# Current distribution in a porous hydrogen anode: inferring its parameters from area resistances

## Model and conventions

A model Pt/C ionomer layer of thickness $L$ oxidises hydrogen. The coordinate $x$ runs from the separator ($x=0$) to the current collector ($x=L$), and $y=x/L$. Phase 1 is the electron-conducting solid, with effective conductivity $\sigma$. Phase 2 is the ionomer, with effective conductivity $\kappa$. Current densities $i_1$ and $i_2$ refer to the total cross-section and count as positive towards the separator. Their sum is the applied current density $I>0$.

The premises are:

- The state is steady, one-dimensional and isothermal, with uniform composition and uniform $\kappa$, $\sigma$.
- All current enters through the solid at the collector and leaves through the ionomer at the separator.
- The potential $\phi_1$ is shifted by a constant so that the overpotential $\eta=\phi_1-\phi_2$ vanishes at equilibrium.
- $F|\eta|/(RT)\ll 1$, so the Butler–Volmer law reduces to its linear term, $i_n=i_0(\alpha_a+\alpha_c)F\eta/(RT)$, per unit of interfacial area.

With $a$ the interfacial area per volume, three area resistances describe the layer:

$$r_1=\frac{L}{\sigma},\qquad r_2=\frac{L}{\kappa},\qquad r_c=\frac{RT}{a i_0(\alpha_a+\alpha_c)F L}.$$

## Statements

**1. Distribution.** The ionic share of the current, $f=i_2/I$, is

$$f(y)=\frac{\kappa}{\kappa+\sigma}\left[1+\frac{(\sigma/\kappa)\sinh\nu(1-y)-\sinh\nu y}{\sinh\nu}\right],$$

$$\nu^2=\frac{a i_0(\alpha_a+\alpha_c)FL^2}{RT}\left(\frac1\kappa+\frac1\sigma\right)=\frac{r_1+r_2}{r_c}.$$

The penetration depth is $\ell=L/\nu$. The reaction rate per volume, divided by its mean over the layer, is $-f'(y)$; a prime denotes $d/dy$.

**2. Area resistance.** Let $r_t=[\phi_1(L)-\phi_2(0)]/I$. Then

$$r_t=\frac{L}{\kappa+\sigma}\left[1+\frac{2+(\sigma/\kappa+\kappa/\sigma)\cosh\nu}{\nu\sinh\nu}\right],$$

or, in terms of the resistances,

$$r_t=\frac{1}{r_1+r_2}\left[r_1r_2+\frac{2r_1r_2+(r_1^2+r_2^2)\cosh\nu}{\nu\sinh\nu}\right].$$

**3. Inversion.** For given $r_1$ and $r_2$, each reading $r_t>r_1r_2/(r_1+r_2)$ belongs to exactly one $\nu>0$, which fixes $r_c=(r_1+r_2)/\nu^2$.

**4. Error law.** To first order,

$$\delta r_c=\frac{\delta r_t-J_2\,\delta r_2-J_1\,\delta r_1}{J_c},$$

$$J_2=\int_0^1 f^2\,dy,\qquad J_1=\int_0^1(1-f)^2\,dy,\qquad J_c=\int_0^1 f'^2\,dy.$$

## Problem

The following readings were made for this exercise and rounded as data are. They refer to the layer alone, at 353 K. The quantities $r_1$ and $r_2$ are read with the interfacial reaction blocked, by passing a steady current through one phase at a time. The quantity $r_t$ is read with hydrogen oxidation running at $I=$ 0.1 A/cm².

| Reading | Value | Standard uncertainty |
|---|---|---|
| thickness $L$ | 10 µm | 0.5 µm |
| solid, $r_1$ | 8.0 mΩ cm² | 0.4 mΩ cm² |
| ionomer, $r_2$ | 50 mΩ cm² | 2 mΩ cm² |
| working layer, $r_t$ | 18.7 mΩ cm² | 0.3 mΩ cm² |

The errors are taken as independent, and that of $T$ as zero. Find $\kappa$, $\sigma$, $a i_0$ and $\ell$, with their uncertainties. For the kinetics, $\alpha_a+\alpha_c=$ 1 is assumed, with both coefficients positive.

## Solution

**Conductivities.** Ohm's law in each separate phase gives $\kappa=L/r_2$ and $\sigma=L/r_1$.

**Kinetics.** The lower bound in Statement 3 is $r_1r_2/(r_1+r_2)=$ 6.90 mΩ cm². The reading $r_t$ exceeds it, so a solution exists. Solving Statement 2 for $\nu$ gives $\nu=$ 3.80, and hence $r_c=$ 4.01 mΩ cm². The exchange current per volume follows from

$$a i_0=\frac{RT}{(\alpha_a+\alpha_c)F L r_c}.$$

The readings do not separate $a$ from $i_0$, because the model contains them as a product.

**Errors.** With the inferred $f$, the weights are $J_2=$ 0.165, $J_1=$ 0.525 and $J_c=$ 1.56. The contributions to the standard uncertainty of $r_c$ are:

| Source | Expression | Contribution (mΩ cm²) |
|---|---|---|
| $r_t$ | $u(r_t)/J_c$ | 0.19 |
| $r_2$ | $J_2u(r_2)/J_c$ | 0.21 |
| $r_1$ | $J_1u(r_1)/J_c$ | 0.13 |

Added in quadrature, they give $u(r_c)=$ 0.32 mΩ cm². The ionomer reading contributes the most.

A relative error in $r_t$ reaches $r_c$ multiplied by $r_t/(r_cJ_c)=$ 2.99. This factor exceeds 1 because $r_t=r_2J_2+r_1J_1+r_cJ_c$, as proved below, and all three terms are positive.

The thickness enters $\kappa$, $\sigma$ and $a i_0$ as a factor or divisor, so

$$\left[\frac{u(\kappa)}{\kappa}\right]^2=\left[\frac{u(L)}{L}\right]^2+\left[\frac{u(r_2)}{r_2}\right]^2,\qquad
\left[\frac{u(a i_0)}{a i_0}\right]^2=\left[\frac{u(L)}{L}\right]^2+\left[\frac{u(r_c)}{r_c}\right]^2,$$

and $\sigma$ follows the first rule with $r_1$ in place of $r_2$.

In $\ell=L\sqrt{r_c/(r_1+r_2)}$ the errors of $r_c$, $r_1$ and $r_2$ are correlated. Inserting the error law before squaring gives

$$\frac{\delta\ell}{\ell}=\frac{\delta L}{L}+\frac{\delta r_t}{2r_cJ_c}-\frac12\sum_{k=1,2}\left(\frac{J_k}{r_cJ_c}+\frac1{r_1+r_2}\right)\delta r_k .$$

The four terms on the right (the sum holds two) are independent, so their standard uncertainties add in quadrature.

**Result.**

| Parameter | Inferred value | Standard uncertainty |
|---|---|---|
| $\kappa$ | 2.00 S/m | 0.13 S/m |
| $\sigma$ | 12.5 S/m | 0.9 S/m |
| $a i_0$ | 7580 A/cm³ | 710 A/cm³ |
| $\ell$ | 2.63 µm | 0.19 µm |

The value of $a i_0$ rests on the assumed $\alpha_a+\alpha_c$; the other three do not.

**Where the reaction runs.** The inferred parameters give this distribution:

| $y$ | $i_2/I$ | rate / mean rate |
|---|---|---|
| 0 | 1 | 3.30 |
| 1/2 | 0.244 | 0.581 |
| 1 | 0 | 0.671 |

The rate at mid-depth is lower than at either face. The part of the layer within one penetration depth of the separator carries a fraction 0.553 of the reaction.

Where the reaction runs is plotted across the whole layer, from the separator at $y=0$ to the collector at $y=1$, with $r_1=$ 8.0 mΩ cm², $r_2=$ 50 mΩ cm² and the inferred $r_c=$ 4.01 mΩ cm² held fixed. The rate falls steeply from the separator, passes a shallow minimum in the collector half and rises slightly towards the collector, while the ionic share of the current falls all the way from 1 to 0. The vertical line marks one penetration depth, at $y=$ 0.263.

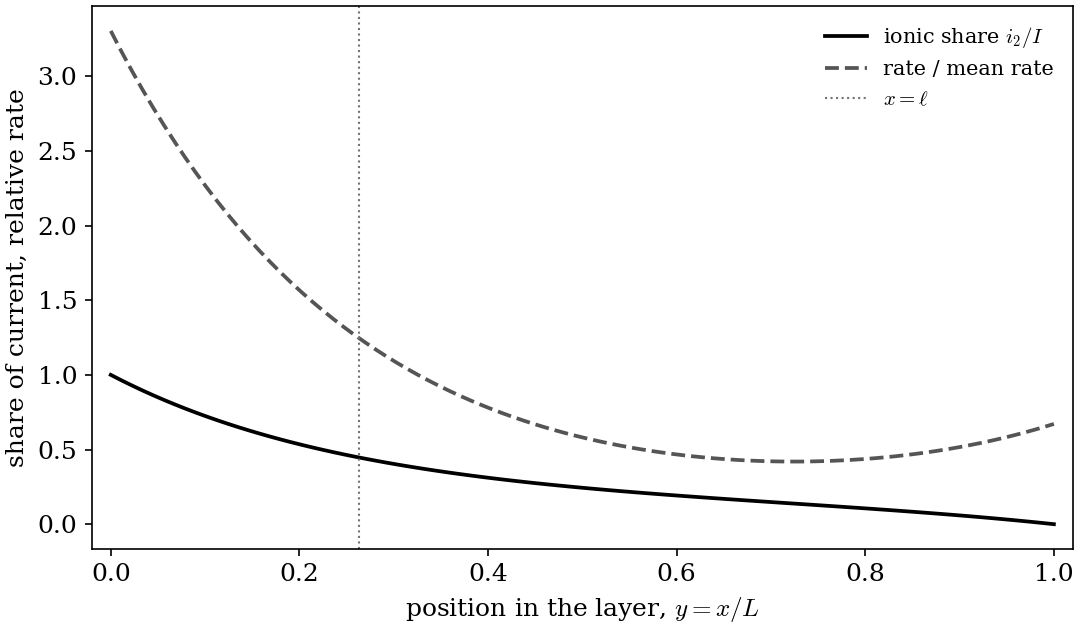

**Check of the linear premise.** The overpotential is proportional to $-f'$, a sum of hyperbolic cosines with positive coefficients. It is therefore convex, with its maximum at a face, here the separator. There $\eta=$ 1.33 mV and $F\eta/(RT)=$ 0.044, which is below 1/20.

## Proofs

**Distribution.** Ohm's law in the two phases, with current positive towards the separator, reads

$$\phi_1'=I r_1(1-f),\qquad \phi_2'=I r_2 f.$$

The reaction passes current from solid to ionomer, so $i_2$ grows towards the separator: $di_2/dx=-a i_n$. With the linear kinetics this becomes

$$\eta=-I r_c f'.$$

Differentiating and inserting Ohm's law gives

$$r_c f''=(r_1+r_2)f-r_1,\qquad f(0)=1,\quad f(1)=0.$$

A particular solution is the constant $r_1/(r_1+r_2)=\kappa/(\kappa+\sigma)$. Adding the combination of $\sinh\nu(1-y)$ and $\sinh\nu y$ that meets both end conditions gives Statement 1. The homogeneous solutions vary as $e^{\pm x/\ell}$, which identifies $\ell=L/\nu$ as the decay length. The mean of $-f'$ is $f(0)-f(1)=1$, so $-f'$ is the rate relative to its mean.

**Area resistance.** Go from the ionomer at the separator to the solid there, then through the solid to the collector:

$$r_t=\frac{\eta(0)}{I}+\frac{\phi_1(L)-\phi_1(0)}{I}=-r_cf'(0)+r_1\int_0^1(1-f)\,dy.$$

Write $s=r_1+r_2$, $C=\cosh\nu$ and $S=\sinh\nu$. With $r_c=s/\nu^2$ the two terms are

$$-r_cf'(0)=\frac{r_2C+r_1}{\nu S},\qquad
r_1\int_0^1(1-f)\,dy=\frac{r_1r_2}{s}-\frac{r_1(r_2-r_1)(C-1)}{s\,\nu S}.$$

Over the common denominator $s\nu S$, the hyperbolic terms have the numerator

$$(r_2C+r_1)(r_1+r_2)-r_1(r_2-r_1)(C-1)=2r_1r_2+(r_1^2+r_2^2)C,$$

which is Statement 2.

**Inversion.** At fixed $r_1$ and $r_2$, the resistance $r_t$ depends on $\nu$ through $1/(\nu\sinh\nu)$ and $\coth\nu/\nu$, both with positive coefficients. Both functions fall strictly and continuously from infinity to zero as $\nu$ runs from zero to infinity. Hence $r_t$ falls strictly from infinity to $r_1r_2/(r_1+r_2)$ and takes each value between once.

**Error law.** First express $r_t$ through the dissipation. By Ohm's law and integration by parts,

$$\int_0^1\left[r_2f^2+r_1(1-f)^2\right]dy=\frac1I\int_0^1(\phi_1'-f\eta')\,dy
=\frac{\phi_1(L)-\phi_1(0)+\eta(0)}{I}+\frac1I\int_0^1 f'\eta\,dy.$$

The first term on the right is $r_t$, and the second is $-r_cJ_c$. Therefore

$$r_t=r_2J_2+r_1J_1+r_cJ_c.$$

Now change the three resistances slightly. The profile changes by $\delta f$, which vanishes at both ends. Its first-order effect on $r_t$ is

$$2\int_0^1\left[r_2f\,\delta f-r_1(1-f)\,\delta f+r_cf'\,\delta f'\right]dy
=2\int_0^1\left[(r_1+r_2)f-r_1-r_cf''\right]\delta f\,dy=0,$$

by the differential equation for $f$. What remains is the explicit dependence,

$$\delta r_t=J_2\,\delta r_2+J_1\,\delta r_1+J_c\,\delta r_c,$$

and solving for $\delta r_c$ gives Statement 4.